# How do the ageing guard bands of a FinFET inverter respond when one parameter changes?

## Question

I model a FinFET inverter with the gate delay

$$\tau=K\,\frac{V}{(V-V_T)^a}$$

at a supply $V$ of 0.75 V, with an assumed threshold magnitude $V_T$ of 0.3 V and an assumed exponent $a$ of 1.2. I also assume that ageing has raised the threshold magnitude by $D=$ 30 mV at the end of the service life. I can pay for this in two ways: lengthen the clock period, or keep the frequency and raise the supply.

I have two guesses. The first is that a supply rise equal to $D$ is enough, because it gives back the lost overdrive. The second is that whatever makes the delay more sensitive to ageing also calls for a larger supply rise. Are they right? In particular, what happens to the two guard bands if, one change at a time, I

1. design for a lower supply,
2. choose a higher threshold,
3. have a larger exponent $a$,
4. ask for a longer service life,
5. let the pFET age but not the nFET,
6. let the shift grow with the supply?

I would like to see each sign argued before the numbers are worked out.

## Answer

Both guesses fail in your model. The supply has to rise by more than $D$, by 59.6 mV for your numbers, and your first three changes move the two guard bands in opposite directions.

### Premises

Read the delay as the time needed to move a charge proportional to $CV$ with a current proportional to $(V-V_T)^a$, where $C$ is the load capacitance. I take $C$, $K$ and $a$ to be independent of supply and age, so that ageing acts through the threshold alone. Thresholds are magnitudes, and $D>0$ means a weaker transistor of either polarity. Write

$$U=V-V_T$$

for the fresh overdrive, and require $a\ge1$, $0<V_T<V$ and $0<D<U$. The nFET and pFET have the same fresh parameters. They have the same shift except in change 5, and the shift is independent of the supply except in change 6.

The **delay guard band** $p$ is the fractional rise of the delay at unchanged supply. The **supply guard band** $\delta$ is the supply rise that brings the aged delay back to its fresh value. Each design is compared with its own fresh delay at its own nominal supply, so $K$ cancels from both. The switching energy per cycle is $CV^2$, and the supply guard band raises it by the fraction

$$\varepsilon=(1+\delta/V)^2-1 .$$

All numbers below belong to this model.

### The baseline

Take the logarithm of the delay, $\ln\tau=\ln K+\ln V-a\ln(V-V_T)$, and raise the supply by $\delta$ and the threshold by $D$. To first order,

$$\Delta\ln\tau=\frac{\delta}{V}-a\,\frac{\delta-D}{U}.\tag{1}$$

The first term is the extra charge and the second is the change of current. Let a subscript 1 mark a first-order result. Putting $\delta=0$ gives

$$p_1=\frac{aD}{U}.\tag{2}$$

Putting $\Delta\ln\tau=0$ instead gives $\delta\,(a/U-1/V)=aD/U$, or

$$\delta_1=GD,\qquad G=\frac{aV}{aV-(V-V_T)}=\frac{aV}{N},\tag{3}$$

where $N=(a-1)V+V_T$. The premises make $N$ positive, and $aV$ exceeds $N$ by $U$, so $G>1$.

This disposes of the first guess. A rise $\delta=D$ restores the overdrive and with it the current, but the load now has to swing through $V+D$. The gate remains slow by the fraction $D/V$, here 4.0 %.

For the second guess, introduce $s=aV/U$, the fractional gain in current per fractional rise of supply. It exceeds 1, and equations (2) and (3) become

$$p_1=s\,\frac{D}{V},\qquad G=\frac{s}{s-1}=1+\frac{1}{s-1}.\tag{4}$$

A fractional supply rise gains $s$ units of current and costs one unit of charge, leaving $s-1$ units of speed. The damage done by ageing is proportional to $s$, and the strength of the remedy is proportional to $s-1$. When $s$ grows, the remedy strengthens by a larger factor than the damage, so **$G$ falls when $s$ rises**.

To check predictions I use the delay law without expanding it. At unchanged supply it gives

$$p=\left(1-\frac DU\right)^{-a}-1.\tag{5}$$

Equal fresh and aged delays require $(U+\delta-D)/U=(1+\delta/V)^{1/a}$. Solved for the shift, this reads

$$D=H(\delta)\equiv\delta-U\left[\left(1+\frac{\delta}{V}\right)^{1/a}-1\right].\tag{6}$$

Thus $H(\delta)$ is the shift that a supply rise $\delta$ can absorb. It starts from $H(0)=0$, and for $\delta\ge0$ its slope is

$$H'(\delta)=1-\frac1s\left(1+\frac{\delta}{V}\right)^{1/a-1}\ \ge\ 1-\frac1s=\frac1G .$$

Equation (6) therefore has one positive root, and $H(\delta)\ge\delta/G$. The square bracket in (6) is positive, so also $H(\delta)<\delta$. Together these give, for a finite shift,

$$D<\delta\le GD .$$

Your inverter has $U=$ 0.450 V, $N=$ 0.450 V, $s=$ 2 and $G=$ 2. The first-order guard bands are $p_1=$ 8.00 % and $\delta_1=$ 60.0 mV. Equations (5) and (6) give $p=$ 8.63 % and $\delta=$ 59.6 mV, at an energy cost $\varepsilon=$ 16.5 %.

For changes 1 to 3, I predict the fractional change of a guard band by multiplying its logarithmic derivative by the fractional change of the parameter.

### Change 1: a lower supply

**Reasoning.** A lower supply leaves less overdrive, so the same $D$ removes a larger share of it and the delay guard band rises. Since $s=a/(1-V_T/V)$ rises too, equation (4) says that the supply guard band falls. Differentiating (2) and (3) gives the sizes:

$$\frac{\partial\ln p_1}{\partial\ln V}=-\frac VU,\qquad \frac{\partial\ln\delta_1}{\partial\ln V}=\frac{V_T}{N}.$$

Going to 0.70 V is a cut of 6.67 %. The prediction is that $p$ grows by 11.1 % of its value and that $\delta$ shrinks by 4.4 %.

**Calculation.** Equations (5) and (6) give $p=$ 9.81 % and $\delta=$ 56.9 mV. These are a relative rise of 13.6 % and a relative fall of 4.5 %.

The smaller voltage does not mean a smaller fractional energy cost. To first order $\varepsilon=2\delta_1/V=2aD/N$, and for $a>1$ the denominator $N$ falls with the supply. Accordingly $\varepsilon$ goes up, from 16.5 % to 16.9 %.

### Change 2: a higher threshold

**Reasoning.** A higher fresh threshold also reduces the overdrive and raises $s$. The signs are again up for $p$ and down for $\delta$, with

$$\frac{\partial\ln p_1}{\partial\ln V_T}=\frac{V_T}{U},\qquad \frac{\partial\ln\delta_1}{\partial\ln V_T}=-\frac{V_T}{N}.$$

An assumed threshold of 0.35 V is a rise of 16.7 %. It should raise $p$ by 11.1 % of its value and lower $\delta$ by 11.1 %.

This threshold leaves the same overdrive as change 1, and (5) contains supply and threshold through $U$ alone. The two designs must therefore have the same delay guard band. The present one has the higher supply and hence the larger $s=aV/U$, so it should need the smaller supply guard band.

**Calculation.** The results are $p=$ 9.81 %, as in change 1, and $\delta=$ 53.8 mV, which is 9.8 % below the baseline. The energy cost falls to 14.8 %. Two inverters that slow down by the same percentage can thus need different supply rises: $p$ does not determine $\delta$.

Do the two guard bands keep moving in opposite directions over a wider range of thresholds? The plot shows $p$ and $\delta/V$ from (5) and (6), with their first-order values from (2) and (3), against $V_T$ at fixed $V=$ 0.75 V, $a=$ 1.2 and $D=$ 30 mV. Throughout the range a higher threshold raises the delay guard band and lowers the supply guard band, which nevertheless stays above your first guess, $\delta/V=D/V=$ 4.0 %.

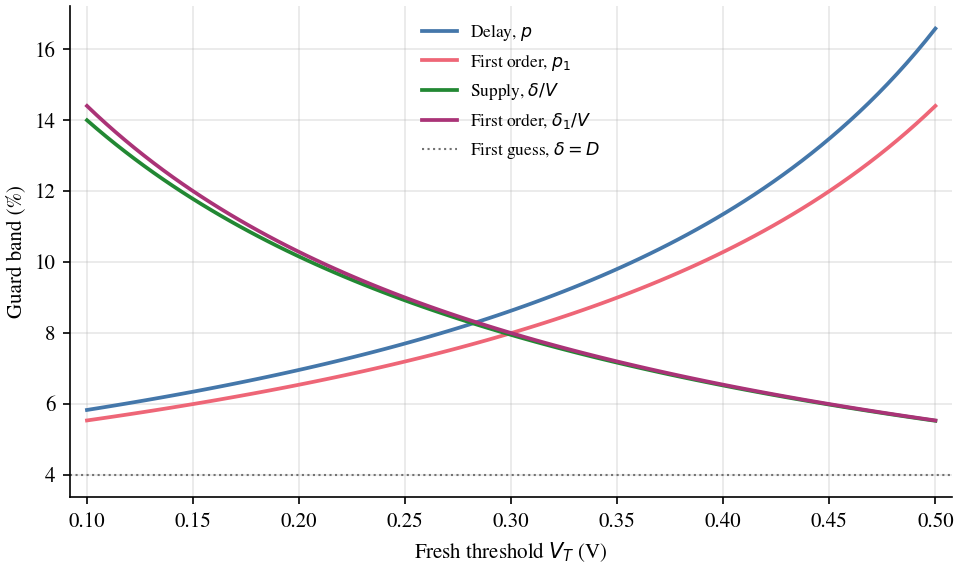

### Change 3: a larger exponent

**Reasoning.** A larger $a$ makes the current respond more strongly to overdrive, whether that overdrive is lost to ageing or regained from the supply. The delay guard band grows in proportion to $a$ at first order. The extra charge caused by a supply rise does not depend on $a$, so less additional overdrive is needed to offset it, and $\delta$ moves down towards $D$. The derivatives are

$$\frac{\partial\ln p_1}{\partial\ln a}=1,\qquad \frac{\partial\ln\delta_1}{\partial\ln a}=-\frac UN .$$

For an assumed exponent of 1.3, they predict a relative rise of 8.3 % in $p$ and a fall of 8.3 % in $\delta$.

**Calculation.** Now $p=$ 9.38 % and $\delta=$ 55.3 mV, a relative rise of 8.7 % and a fall of 7.2 %.

Because $G$ decreases with $a$, its largest value within the premises is at $a=1$. There (6) is linear, $H=\delta V_T/V$, and $\delta=DV/V_T=$ 75.0 mV. With $\delta\le GD$, this amount covers every exponent $a\ge1$ at your supply, threshold and shift.

### Change 4: a longer service life

**Reasoning.** This change needs an ageing law. Assume $D=D_0\,(t/t_0)^n$, where $t_0$ is the baseline service life, $D_0$ is the baseline shift, and the assumed time exponent is $n=$ 0.2. A life 10 times as long multiplies the shift by 1.58, to 47.5 mV. Neither $U$ nor $G$ changes, so both first-order guard bands grow by that same factor.

The curvatures decide on which side of this factor the finite results lie. Each further millivolt of shift is taken from an overdrive that is already reduced, so $p$ is convex in $D$. For the supply,

$$H''(\delta)=\frac{(a-1)U}{a^2V^2}\left(1+\frac{\delta}{V}\right)^{1/a-2}$$

is positive when $a>1$. The increasing function $H$ is then convex, and its inverse $\delta(D)$ is concave. Expanding (5), and inverting the series of (6), gives to second order

$$p\simeq\frac{aD}{U}+\frac{a(a+1)}{2}\frac{D^2}{U^2},\qquad \delta\simeq GD-\frac{(a-1)U\,G^3}{2a^2V^2}\,D^2 .$$

A convex curve through the origin grows faster than in proportion to its argument, and a concave one grows more slowly. So $p$ should grow by more than the factor 1.58, and $\delta$ by less.

**Calculation.** The delay guard band becomes 14.34 %, a factor of 1.66 above the baseline. The supply guard band becomes 94.2 mV, a factor of 1.579, to be compared with 1.585 for the shift.

### Change 5: the pFET ages and the nFET does not

**Reasoning.** Take a chain with an even number of inverters, whose delay is the sum of the stage delays. A rising output is driven by the pFET and a falling output by the nFET. Let $w$ be the fraction of the fresh delay that is driven by transistors that age. The edges alternate along the chain, so $w=1/2$.

Ageing now slows a fraction $w$ of the path, while a supply rise speeds up all of it. In (1), $D$ is replaced by $wD$, and

$$p_1=\frac{waD}{U},\qquad \delta_1=wGD .$$

Both guard bands should halve. The first-order supply rise now exceeds $D$ when $w>1/G$ and falls short of it when $w<1/G$. Your inverter has $wG=1$, so it lies on the boundary, with $\delta_1=D$.

The delay is a convex function of the threshold. The weighted mean of the delays at shifts $D$ and $0$ therefore exceeds the delay at a uniform shift $wD$. The finite supply guard band should lie above the root of (6) for the shift $wD$, which is 29.9 mV.

**Calculation.** The delay guard band is $w$ times (5), or 4.32 %. The supply guard band solves

$$\left(1+\frac{\delta}{V}\right)\left[w\left(\frac{U}{U+\delta-D}\right)^a+(1-w)\left(\frac{U}{U+\delta}\right)^a\right]=1,$$

which gives $\delta=$ 31.0 mV. For the higher-threshold design of change 2, $wG=$ 0.900, and the same equation gives 28.0 mV, less than $D$. The inequality $\delta>D$ derived earlier thus depends on the premise that the whole path ages.

### Change 6: the shift grows with the supply

Extend the ageing law to

$$D=D_0\left(\frac{V_{\rm op}}{V_0}\right)^m\left(\frac{t}{t_0}\right)^n,\tag{7}$$

where $V_0$ is the baseline supply and the assumed voltage exponent is $m=$ 4. The operating supply $V_{\rm op}$ is held constant throughout the life. The shift increases with time, so a gate that meets its timing at the end of life meets it at all earlier times.

**Reasoning.** Keep the design at $V=V_0$ and $t=t_0$. If you slow the clock, the supply stays at $V_0$, and (7) leaves the shift and $p$ unchanged. If you raise the supply, the transistors age more, and the condition (6) becomes

$$H(\delta)=D_0\left(1+\frac{\delta}{V}\right)^m.\tag{8}$$

The right side exceeds $D_0$ and $H$ is increasing, so any solution lies above the baseline $\delta$. For the size, replace both sides by their tangents at $\delta=0$. Then $\delta/G=D_0(1+m\delta/V)$, and

$$\delta\simeq\frac{GD_0}{1-L},\qquad L=\frac{mGD_0}{V},$$

provided $L<1$. The loop gain $L$ is the further supply rise demanded by the ageing that one unit of supply rise causes. Here $L=$ 0.320, which predicts 88.2 mV.

**Calculation.** The smallest positive root of (8) is $\delta=$ 96.3 mV, larger than the tangent estimate and 1.62 times the baseline. The end-of-life shift at this supply is 48.6 mV, and the energy cost is 27.3 %.

**A limit on the life that supply can buy.** Put $y=1+\delta/V$. For a general service life, the timing condition is $D_0(t/t_0)^n\le\Phi(y)$, with

$$\Phi(y)=\frac{Vy-V_T-Uy^{1/a}}{y^m}.$$

The numerator is $H$. Hence $\Phi$ vanishes at $y=1$, is positive for $y>1$, and tends to zero at large $y$ when $m>1$. Its derivative is

$$\Phi'(y)=\frac{mV_T-(m-1)Vy+(m-1/a)\,Uy^{1/a}}{y^{m+1}} .$$

This numerator is concave in $y$ and equals $N/a>0$ at $y=1$, so it changes sign once and $\Phi$ has a single maximum. For your inverter the maximum lies at $\delta=$ 257 mV, where $\Phi_{\max}=$ 40.5 mV. The longest life over which a constant supply can hold the fresh frequency is therefore

$$t_{\max}=t_0\left(\frac{\Phi_{\max}}{D_0}\right)^{1/n},$$

or 4.51 times the baseline life. The life requested in change 4 is longer than this. Under the law (7), no constant supply reaches it at the original frequency.

**Change 1 revisited.** With (7), a design for a lower supply has both less overdrive and a smaller shift. The two effects combine to

$$\frac{d\ln p_1}{d\ln V}=m-\frac VU .$$

The sign found in change 1 reverses when $m>V/U$, which is 1.67 at the baseline, and the assumed $m$ satisfies this condition. At 0.70 V the shift is 22.8 mV, and (5) gives $p=$ 7.28 %, below the baseline value of 8.63 %.

### The six changes side by side

| Case | $p$ (%) | $\delta$ (mV) | $\varepsilon$ (%) |
|---|---|---|---|
| Baseline | 8.63 | 59.6 | 16.5 |
| 1. Supply 0.70 V | 9.81 | 56.9 | 16.9 |
| 2. Threshold 0.35 V | 9.81 | 53.8 | 14.8 |
| 3. Exponent 1.3 | 9.38 | 55.3 | 15.3 |
| 4. Life 10 times as long | 14.34 | 94.2 | 26.7 |
| 5. pFET ages, nFET does not | 4.32 | 31.0 | 8.4 |
| 6. Shift grows with supply | 8.63 | 96.3 | 27.3 |

Changes 1 to 3 raise $s$ at a fixed shift, so the delay guard band grows while the supply guard band shrinks. Changes 4 and 5 alter the effective shift at fixed $s$, so the two move together. Change 6 leaves the delay guard band where it was and enlarges the supply guard band, because the added supply adds to the shift it has to offset.